EQUILIBRIUM SOLVENT UPTAKE OF A RESIST FILM FROM RESIDUAL VAPOUR

A rubbery resist film in contact with solvent vapour takes up solvent until the chemical potential of the solvent is the same in the film and in the gas. The derivation below turns this condition into a relation between the vapour pressure ratio p/psat and the solvent volume fraction φ in the film. For long chains and a nearly dry film the relation becomes a proportionality, φ = (p/psat) exp[−(1 + χ)].

1. Premises and conventions

The film consists of solvent and one polymer. The polymer does not evaporate. The film is rubbery: its chains rearrange, so that its composition reaches equilibrium. It has no cross-links, and stress in the chains relaxes, so that no elastic energy enters. Surface energies are left out.

The gas is an ideal mixture of solvent vapour, at a fixed partial pressure p, and an inert process gas that dissolves neither in the film nor in liquid solvent. Temperature T and total pressure P are fixed. The reference state is pure liquid solvent at the same T and P. The partial pressure of solvent in equilibrium with this liquid is called psat. Because film and reference liquid are under the same total pressure, no pressure correction arises between them.

The film is described by a lattice in which every site has z neighbours and a volume equal to that of one solvent molecule. There are n₁ solvent molecules, each on one site, and n₂ chains, each on N consecutive sites. All sites are filled, so the number of sites is

M = n₁ + N n₂.

The volume fractions of solvent and polymer are

φ = n₁/M,  ψ = N n₂/M = 1 − φ.

N is therefore the ratio of chain volume to solvent molecule volume, which need not equal the number of monomer units. The volumes of solvent and polymer add without change on mixing. The Boltzmann constant is k, and chemical potentials are counted per molecule.

Two mean-field premises complete the model. While chains are being placed, a neighbouring site is taken to be empty with a probability equal to the empty fraction of the whole lattice. In the finished mixture, a neighbour of a solvent molecule is taken to be a polymer segment with probability ψ.

2. Entropy of mixing

Place the chains one after another on the empty lattice. When j chains are in place, M − jN sites are empty, and the empty fraction is (M − jN)/M. The first segment of the next chain has M − jN possible sites. The second segment has z neighbouring sites, each empty with probability (M − jN)/M. Each of the other N − 2 segments has z − 1 candidate sites, because one neighbour is occupied by the preceding segment. The number of placements of this chain is thus

ν(j) = C M^(−(N−1)) (M − jN)^N,  C = z (z − 1)^(N−2).

If the two ends of a chain are equivalent, a factor 1/2 per chain is absorbed in C. It will cancel in the same way as C.

The chains are identical, so the product of all ν(j) is divided by n₂!. The solvent molecules then fill the remaining sites in one distinguishable way. The number of arrangements Ω obeys

ln Ω = n₂ ln C − n₂(N − 1) ln M + N Σ ln(M − jN) − ln n₂!,

where the sum runs from j = 0 to n₂ − 1.

For large numbers of molecules at fixed composition and fixed N, the sum may be replaced by an integral. With u = M − jN, a step of 1 in j is a step of N in u, and u runs from M down to n₁. Hence

N Σ ln(M − jN) = ∫ ln u du from n₁ to M
= M ln M − n₁ ln n₁ − N n₂.

The last term follows from M − n₁ = N n₂. The summand is monotonic, so for n₁ > 0 the sum differs from the corresponding integral over j by at most ln M − ln n₁. This difference, divided by the number of molecules, tends to zero as the system grows. Stirling's formula gives ln n₂! = n₂ ln n₂ − n₂ to the same order.

The terms containing ln M combine, because M − n₂(N − 1) = n₁ + n₂. The result is

ln Ω = n₁ ln(M/n₁) + n₂ ln(M/n₂) + n₂(ln C − N + 1).  (1)

The unmixed state consists of pure liquid solvent and pure amorphous polymer. Pure solvent has one arrangement in this model and contributes zero. For the pure polymer, n₁ = 0 and M = N n₂. The sum is then n₂ ln N + ln n₂!, and Stirling's formula gives

ln Ω₀ = n₂ ln N + n₂(ln C − N + 1).

Subtracting this from (1) removes C, and with it the lattice coordination and the end symmetry. Since M/n₁ = 1/φ and M/(N n₂) = 1/ψ, the entropy of mixing is

ΔS = −k (n₁ ln φ + n₂ ln ψ).  (2)

3. Energy of mixing

Let ε₁₁, ε₁₂ and ε₂₂ be the energies of a solvent–solvent, a solvent–segment and a non-bonded segment–segment contact. Let N₁₁, N₁₂ and N₂₂ be the numbers of these contacts. Every solvent molecule has z contacts, and a solvent–solvent contact belongs to two molecules. Therefore

2N₁₁ + N₁₂ = z n₁.

A chain has zN neighbour positions in total. Its N − 1 bonds use 2(N − 1) of them, which leaves Q = n₂[zN − 2(N − 1)] non-bonded positions for all chains together. Therefore

2N₂₂ + N₁₂ = Q.

Both right-hand sides are fixed by n₁ and n₂. Solving for N₁₁ and N₂₂ gives the contact energy

U = ε₁₁(z n₁ − N₁₂)/2 + ε₂₂(Q − N₁₂)/2 + ε₁₂ N₁₂.

The two pure substances have the same expression with N₁₂ = 0. The energy of mixing is the difference,

ΔU = N₁₂ Δε,  Δε = ε₁₂ − (ε₁₁ + ε₂₂)/2.

By the second mean-field premise, N₁₂ = z n₁ψ. With the interaction parameter defined as

χ = z Δε/(kT),

the energy of mixing becomes

ΔU = kT χ n₁ψ.  (3)

A positive χ means that replacing like contacts by unlike contacts costs energy. At fixed temperature χ is a constant of the model, independent of composition.

4. Chemical potential of the solvent in the film

Mixing does not change the volume, so the term PΔV vanishes and the Gibbs energy of mixing is ΔG = ΔU − TΔS. From (2) and (3),

ΔG/(kT) = n₁ ln φ + n₂ ln ψ + χ n₁ψ.  (4)

The total Gibbs energy of the film is ΔG plus n₁μ° plus the Gibbs energy of the pure polymer, where μ° is the chemical potential of pure liquid solvent. Differentiation with respect to n₁ at fixed n₂, T and P therefore gives

μ(film) − μ° = ∂ΔG/∂n₁.

The derivatives of the volume fractions follow from M = n₁ + N n₂:

∂φ/∂n₁ = 1/M − n₁/M² = ψ/M,  ∂ψ/∂n₁ = −ψ/M.

Each term of (4) can now be differentiated.

Solvent entropy term: ln φ + (n₁/φ)(ψ/M) = ln φ + ψ.

Chain entropy term: (n₂/ψ)(−ψ/M) = −n₂/M = −ψ/N.

Interaction term: χψ − χ n₁ψ/M = χψ(1 − φ) = χψ².

Their sum is

[μ(film) − μ°]/(kT) = ln φ + (1 − 1/N)(1 − φ) + χ(1 − φ)².  (5)

5. Equilibrium with the vapour

In an ideal gas mixture the chemical potential of the solvent depends on its partial pressure as kT ln p plus a function of temperature. At p = psat it equals μ°, by the definition of psat. Hence

μ(vapour) − μ° = kT ln(p/psat).

Equating this to (5) and taking the exponential gives

p/psat = φ exp[(1 − 1/N)(1 − φ) + χ(1 − φ)²].  (6)

For long chains, 1/N tends to zero, and

p/psat = φ exp[1 − φ + χ(1 − φ)²].  (7)

The right-hand side of (6) is that of (7) multiplied by exp[−(1 − φ)/N]. At a given φ, the long-chain form thus changes the logarithm of the pressure ratio by less than 1/N.

6. One pressure, one solvent content

Equation (7) gives the pressure for a chosen solvent content. The process question is the reverse, so it must be shown that each pressure below saturation belongs to one solvent content. Write a = p/psat. From (7),

d(ln a)/dφ = 1/φ − 1 − 2χ(1 − φ)
= (1 − φ)(1 − 2χφ)/φ.  (8)

If χ ≤ 1/2, the slope is positive for all φ between 0 and 1. The pressure ratio then rises steadily from 0 to 1, and every value between them occurs once.

If χ > 1/2, the ratio rises up to φ = 1/(2χ) and then falls to its end value 1 at φ = 1. On the falling part it is therefore above 1. Every value between 0 and 1 again occurs once, on the rising part.

For p < psat there is thus one equilibrium solvent fraction, and it lies where the slope is positive. This equilibrium is stable: a small excess of solvent raises its chemical potential in the film above that in the vapour, and the excess leaves. A small deficit is refilled for the same reason.

7. The nearly dry film

As p/psat tends to zero, φ tends to zero along the rising branch. The exponent in (7) then tends to 1 + χ, so that

p/psat → φ exp(1 + χ).

Solving for the solvent fraction gives the limiting law

φ₀ = (p/psat) exp[−(1 + χ)].  (9)

The subscript marks the value obtained from the linear law. To find the first correction, rearrange (7) without approximation. Since

1 + χ − (1 − φ) − χ(1 − φ)² = (1 + 2χ)φ − χφ²,

equation (7) is equivalent to

φ = φ₀ exp[(1 + 2χ)φ − χφ²].  (10)

Expanding the exponential and replacing φ by φ₀ in the first-order term gives

φ = φ₀[1 + (1 + 2χ)φ₀ + terms of order φ₀²].  (11)

The limiting law thus requires |1 + 2χ|φ₀ to be small compared with 1, besides a small φ₀. For χ ≥ −1/2 the exponent in (10) is positive at every φ between 0 and 1, because it equals φ[1 + χ(2 − φ)]. In that range of χ, the linear law underestimates the solvent content given by (7).

The linear law falls further and further below the solution of (7) as the pressure ratio rises, and the first correction closes only part of the gap at high pressure ratios. The curves give the solvent fraction φ against p/psat for long chains, with an assumed interaction parameter χ = 0.6.

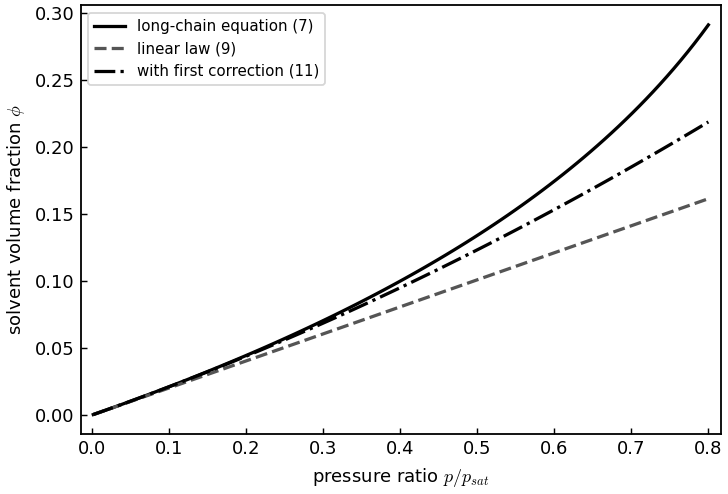

8. What the two parts of the exponent mean

The factor exp(−χ) expresses the interaction energy. A solvent molecule in a nearly dry film is surrounded by polymer, and by (5) the interaction part of its chemical potential is then kTχ.

The factor exp(−1) comes from the entropy of mixing. In section 4 the solvent entropy term contributed +ψ and the chain entropy term −ψ/N. For long chains the second contribution vanishes, and in the dry limit the first tends to 1. Suppose the polymer is replaced by molecules of the same size as the solvent, with the same χ. The number of arrangements is then M!/(n₁! n₂!), and Stirling's formula again gives (2), now with N = 1. The two contributions cancel, and the dilute law becomes φ = (p/psat) exp(−χ). In the dilute limit, long chains therefore hold less solvent than such small molecules by a factor e at the same pressure ratio and the same χ.

For finite N the dilute limit of (6) is

φ = (p/psat) exp[−(1 + χ) + 1/N].

Shorter chains thus retain more solvent, by the factor exp(1/N) relative to (9).

The effect of an uncertain χ follows from (7) at fixed pressure. The total change of ln a must vanish:

[(1 − φ)(1 − 2χφ)/φ] dφ + (1 − φ)² dχ = 0.

Hence

d(ln φ)/dχ = −(1 − φ)/(1 − 2χφ).  (12)

In the dry limit this tends to −1. A small error δ in χ then changes the calculated solvent fraction by the relative amount −δ.

9. From solvent fraction to film thickness

Let the film keep its lateral dimensions on the wafer and swell along its normal. The polymer volume is conserved, and volumes add. If h is the swollen thickness and h_dry the thickness without solvent, then

h(1 − φ) = h_dry,

and the increase in thickness is

h − h_dry = h_dry φ/(1 − φ).  (13)

10. Illustration: cyclohexanone vapour over a methacrylate resist

Consider a model film that stands for a methacrylate resist under cyclohexanone vapour and satisfies the premises of section 1, including the rubbery state. The vapour is held at p/psat = 0.05, and the solvent-free thickness is 100 nm. The interaction parameter is assumed to be χ = 0.6. The results belong to this model and are not measured properties of a particular resist.

The linear law (9) has the factor exp[−(1 + χ)] = 0.2019. It gives

φ₀ = 0.05 × 0.2019 = 0.01009,

or 1.01 % by volume.

The numerical solution of the full long-chain equation (7) is φ = 0.01033. It exceeds the linear result by 2.3 % of that result. The first-order correction in (11) predicts an excess of 2.2 %.

The chain length can be examined in the same way. For an assumed volume ratio N = 100, equation (6) gives φ = 0.01043, which is 1.0 % above the long-chain solution.

To see the influence of the interaction parameter, let χ be larger by an assumed 0.1. Equation (7) then gives φ = 0.009341, a decrease of 9.5 %.

With the original χ and the long-chain solution, equation (13) gives a thickness increase of 1.04 nm. In equilibrium with this residual vapour, the model film is therefore 101.0 nm thick and contains 1.03 % solvent by volume.